## Bore, viscosity and detector lag from the transit times of a sampling line

A sampling line draws argon-diluted process exhaust from a duct at pressure $p_1$ to a gas detector at the lower pressure $p_2$. The time the gas spends in the line is part of the delay of the interlock that the detector drives. This delay depends on the effective bore, on the viscosity of the mixture and on the lag of the detector. All three can be inferred from delay and throughput readings taken at several outlet pressures.

### Premises and notation

The tube is straight and circular, with radius $a$ and length $L$; $x$ runs from inlet to outlet. The flow is steady, laminar and isothermal, without slip at the wall, and the gas is ideal with uniform viscosity $\mu$. The pressure $p$ is uniform over each cross-section. Acceleration and entrance effects are left out of the momentum balance. The speed $u(x)$ is the average over the cross-section.

A dilute tracer marks the gas without changing its viscosity. It mixes over the cross-section fast enough to advance at speed $u$, and axial dispersion is taken not to shift the mean arrival time. The detector adds a constant lag $\tau$. "Delay" means the centroid of the detector's response to a short tracer pulse, counted from the centroid of the pulse at the inlet.

### The data

The line has a nominal bore of 1 mm and a length of 3.00 m. The inlet is held at 20 kPa. The readings below were made for this exercise and rounded as data are. The throughput $\Theta$ is pressure times volume flow at the temperature of the line.

| Outlet pressure $p_2$ (kPa) | Delay $t_{\rm obs}$ (s) | Throughput $\Theta$ (kPa cm³/s) |
|---:|---:|---:|
| 4 | 0.89 | 53.4 |
| 8 | 1.00 | 46.5 |
| 12 | 1.32 | 35.6 |
| 15 | 1.86 | 24.4 |
| 17 | 2.85 | 15.2 |

The standard uncertainties, rounding included, are $\sigma_t=$ 0.01 s for each delay and $\sigma_\Theta=$ 0.2 kPa cm³/s for each throughput. These errors are independent, with zero mean. The length has a standard uncertainty of 0.01 m. The pressures share one scale error with a standard uncertainty of 0.5 %, and have no other error. The flow meter is independent of the pressure gauges.

**Problem.** Infer $a$, $\mu$ and $\tau$ with their standard uncertainties. Then predict the delay at an outlet pressure of 10 kPa and compare it with an allotted delay of 1.2 s.

### The forward model

For a local pressure gradient $-dp/dx$, the no-slip solution of the viscous force balance at distance $r$ from the axis is

$$
v(r)=\frac{a^2-r^2}{4\mu}\left(-\frac{dp}{dx}\right),
\qquad
u=\frac{a^2}{8\mu}\left(-\frac{dp}{dx}\right).
$$

In steady isothermal flow of an ideal gas, conservation of mass makes $pu=C$ a constant along the tube. Multiplying the second equation by $p$ and integrating over the length gives

$$
C=\frac{a^2(p_1^2-p_2^2)}{16\mu L},
\qquad
\Theta=\pi a^2C=\frac{\pi a^4}{16\mu L}\,(p_1^2-p_2^2).
$$

The transit time follows from $dt=dx/u=p\,dx/C$. Since $dx=-a^2p\,dp/(8\mu C)$,

$$
t=\frac{a^2}{8\mu C^2}\int_{p_2}^{p_1}p^2\,dp
=\frac{a^2(p_1^3-p_2^3)}{24\mu C^2}.
$$

Inserting $C$ yields

$$
t=\frac{32}{3}\,\frac{\mu L^2}{a^2}\,
\frac{p_1^3-p_2^3}{(p_1^2-p_2^2)^2}.
$$

To compare this with the constant-density result, factor out $p_1-p_2$:

$$
t=\frac{8\mu L^2}{a^2(p_1-p_2)}
\left[1+\frac13\left(\frac{p_1-p_2}{p_1+p_2}\right)^2\right].
$$

The bracket tends to 1 for a small pressure drop, which leaves $8\mu L^2/[a^2(p_1-p_2)]$. At fixed $p_1$ it grows as $p_2$ falls.

### What the two kinds of reading determine

Define

$$
K=\frac{\mu}{a^2},\qquad
F=\frac{32L^2}{3}\frac{p_1^3-p_2^3}{(p_1^2-p_2^2)^2},\qquad
B=\frac{\pi a^4}{16\mu L},\qquad
S=p_1^2-p_2^2 .
$$

The model is then linear in the fitted quantities:

$$
t_{\rm obs}=\tau+KF,\qquad \Theta=BS.
$$

Delays alone give $\tau$ and the ratio $\mu/a^2$, so they cannot separate viscosity from radius. Throughputs alone give $a^4/\mu$. In terms of $(\ln\mu,\ln a)$ the two combinations have the coefficients $(1,-2)$ and $(-1,4)$. Their determinant is 2, so together they fix both parameters. Multiplying $K$ by $B$ eliminates the viscosity:

$$
a^2=\frac{16KBL}{\pi},\qquad
\mu=Ka^2=\frac{16K^2BL}{\pi}.
$$

### Fit and inferred parameters

All delays have the same variance, so the least-squares line through the $n=5$ points is unweighted. With bars for averages over the readings and $D=\sum_i(F_i-\bar F)^2$,

$$
K=\sum_i w_i t_i,\qquad w_i=\frac{F_i-\bar F}{D},\qquad
\tau=\bar t-K\bar F .
$$

The throughput line passes through the origin, which gives

$$
B=\frac{\sum_i S_i\Theta_i}{\sum_i S_i^2}.
$$

The values of $F$ and the fitted readings are:

| $p_2$ (kPa) | $F$ (cm²/Pa) | Fitted delay (s) | Fitted $\Theta$ (kPa cm³/s) |
|---:|---:|---:|---:|
| 4 | 51.7 | 0.889 | 53.31 |
| 8 | 63.7 | 1.013 | 46.64 |
| 12 | 91.9 | 1.307 | 35.54 |
| 15 | 145 | 1.859 | 24.29 |
| 17 | 241 | 2.853 | 15.41 |

The fitted coefficients are $K=$ 104.0 Pa s/m² and $B=$ 1.388 × 10⁻¹⁰ m³/(Pa s). They give

- an effective radius $a=$ 0.470 mm, hence an effective bore of 0.939 mm;
- a viscosity $\mu=$ 2.29 × 10⁻⁵ Pa s;
- a detector lag $\tau=$ 0.351 s.

The sum of squared delay residuals divided by $\sigma_t^2$ is 3.7. Its expected value is 3, the number of readings less the two fitted coefficients. For the throughputs the corresponding sum is 2.2, with expected value 4.

### How errors in the readings carry through

The weights satisfy $\sum_i w_i=0$ and $\sum_i w_i^2=1/D$. Independent delay errors therefore give

$$
\sigma_K^2=\sigma_t^2\sum_i w_i^2=\frac{\sigma_t^2}{D}.
$$

The covariance of $\bar t$ and $K$ is $(\sigma_t^2/n)\sum_iw_i=0$, so

$$
\sigma_\tau^2=\sigma_t^2\left(\frac1n+\frac{\bar F^2}{D}\right),
\qquad
\operatorname{cov}(\tau,K)=-\bar F\,\sigma_K^2 .
$$

The same argument for the line through the origin gives $\sigma_B^2=\sigma_\Theta^2/\sum_iS_i^2$. In relative terms, $\sigma_K/K=$ 0.624 % and $\sigma_B/B=$ 0.237 %.

The readings do not contribute equally. The share of reading $i$ in $\sigma_K^2$ is $(F_i-\bar F)^2/D$, and the reading at 17 kPa supplies 63 % of it. To first order, an error $\delta t_i$ changes the viscosity by $\delta\mu/\mu=2w_i\,\delta t_i/K$. An error of one $\sigma_t$ in that reading changes it by 0.99 %.

### How length and gauge errors carry through

Length enters through the fitted $K$ and through the formulas for $a$ and $\mu$; pressure enters through the fitted $K$ and $B$. If every pressure is multiplied by $s$, $F$ is multiplied by $1/s$ and $S$ by $s^2$. The fit then returns $sK$ and $B/s^2$. If the length is multiplied by $\ell$, $F$ is multiplied by $\ell^2$ and the fit returns $K/\ell^2$, with $B$ unchanged. Substitution gives

$$
a^2\to\frac{a^2}{\ell s},\qquad
\mu\to\frac{\mu}{\ell^3},\qquad
\tau\to\tau .
$$

A common scale error of the pressure gauges thus cancels from the viscosity, while a relative length error enters it threefold. Neither affects the lag.

Write $\kappa=\sigma_K/K$ and $\beta=\sigma_B/B$ for the reading errors, and $\lambda$ and $\gamma$ for the relative standard uncertainties of length and pressure scale. These four sources are independent. To first order,

$$
\frac{\delta a}{a}=\frac12\left(\frac{\delta K}{K}+\frac{\delta B}{B}-\frac{\delta L}{L}-\frac{\delta s}{s}\right),
\qquad
\frac{\delta\mu}{\mu}=2\frac{\delta K}{K}+\frac{\delta B}{B}-3\frac{\delta L}{L},
$$

where $\delta K$ and $\delta B$ denote the parts due to the readings. Squaring and averaging give

$$
\left(\frac{\sigma_a}{a}\right)^2=\frac{\kappa^2+\beta^2+\lambda^2+\gamma^2}{4},
\qquad
\left(\frac{\sigma_\mu}{\mu}\right)^2=4\kappa^2+\beta^2+9\lambda^2,
$$

$$
\operatorname{cov}(\ln a,\ln\mu)=\kappa^2+\frac{\beta^2}{2}+\frac{3\lambda^2}{2}.
$$

The results with standard uncertainties are:

| Parameter | Value | Standard uncertainty |
|---|---:|---:|
| $a$ (mm) | 0.4696 | 0.0021 |
| $\mu$ (µPa s) | 22.94 | 0.37 |
| $\tau$ (s) | 0.351 | 0.009 |

The correlation coefficient of $\ln a$ and $\ln\mu$ is 0.80. The two errors tend to have the same sign, because an overestimated $K$ raises both parameters. The nominal bore exceeds the inferred bore by more than three standard uncertainties. Within the model, the open cross-section is 88 % of the nominal one.

### The cost of neglecting compressibility

Suppose the delays are fitted with $8L^2/(p_1-p_2)$ in place of $F$. The slope becomes 101.4 Pa s/m² and the lag 0.410 s. The lag has moved by more than three of its standard uncertainties. With $B$ unchanged, the inferred viscosity changes by the factor $(K'/K)^2=$ 0.950, where $K'$ is the new slope. The scaled sum of squared residuals rises from 3.7 to 11.

The bracket in the transit-time formula accounts for the direction of the shift in $\tau$. The constant-density expression leaves out the largest fraction of the transit time at the lowest outlet pressure, where the transit is shortest. The fit assigns part of this missing time to the lag.

### Predicted delay for the interlock

For a new outlet pressure with $F=F_*$, the predicted mean delay is

$$
t_*=\tau+KF_*=\bar t+K(F_*-\bar F).
$$

Because $\bar t$ and $K$ are uncorrelated,

$$
\sigma_*^2=\sigma_t^2\left[\frac1n+\frac{(F_*-\bar F)^2}{D}\right].
$$

Length and gauge scale errors cancel here, provided that the same line and gauges are used: $K$ and $F_*$ change by inverse factors.

At 10 kPa this gives $t_*=$ 1.128 s with $\sigma_*=$ 0.0053 s. Adding the variances of $\tau$ and $KF_*$ without their covariance would give 0.0101 s, which is larger. The value $t_*+3\sigma_*=$ 1.144 s lies below the allotted 1.2 s. This comparison concerns the mean delay.

Outlet pressure $p_2$ is varied from 4 to 17 kPa in the figure, which shows the fitted delay and the transit time alone for an inlet pressure of 20 kPa, a length of 3.00 m and the fitted $K$ and $\tau$. The two curves are separated by the constant lag $\tau$, and both steepen as $p_2$ approaches $p_1$. The fitted delay crosses the allotted 1.2 s between 10 and 12 kPa.

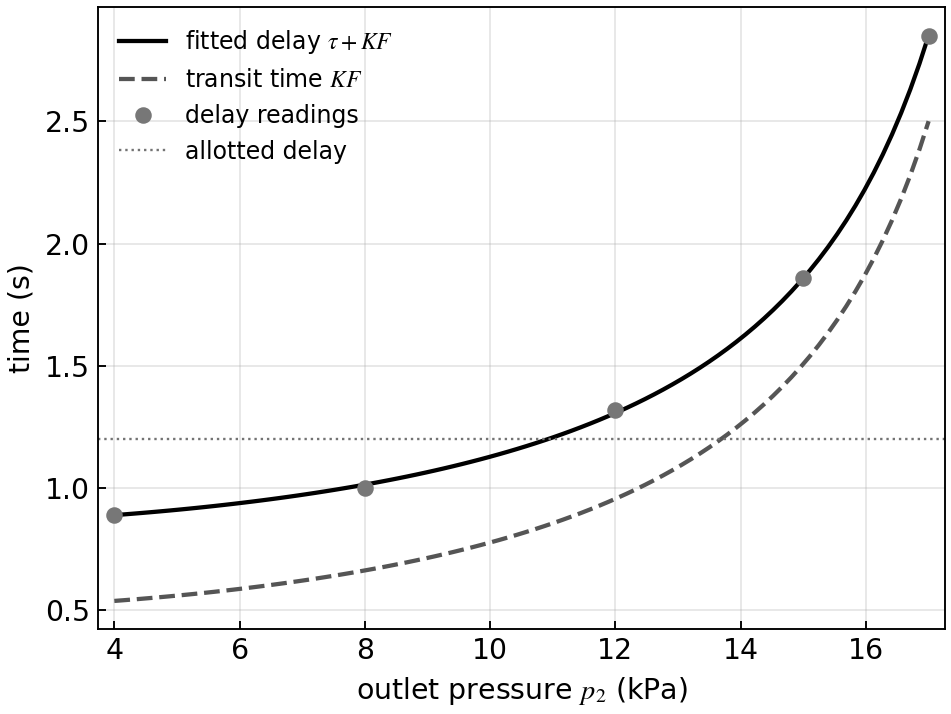

### Check of the flow premises

The Reynolds number and the acceleration term require a density. Take a temperature of 300 K and an assumed mean molar mass $M=$ 40 g/mol for the model gas. With $\rho=pM/(RT)$, where $R$ is the gas constant,

$$
\mathrm{Re}=\frac{2a\rho u}{\mu}=\frac{2M\Theta}{\pi a\mu RT}.
$$

This is constant along the tube and largest at the highest throughput, where it is 51. It lies below the bound of 2000 adopted here for laminar flow.

For the parabolic profile the momentum flux per area is $\tfrac43\rho u^2$. Since $\rho u$ is constant and $u=C/p$, its gradient divided by $-dp/dx$ is

$$
\frac{4}{3}\frac{\rho u^2}{p}=\frac43\frac{Mu^2}{RT}.
$$

The ratio rises towards the outlet, because $u$ does. At the outlet for $p_2=$ 4 kPa it is 0.79 %. This is the largest fraction of the local pressure gradient that the model's momentum balance omits through acceleration over the readings.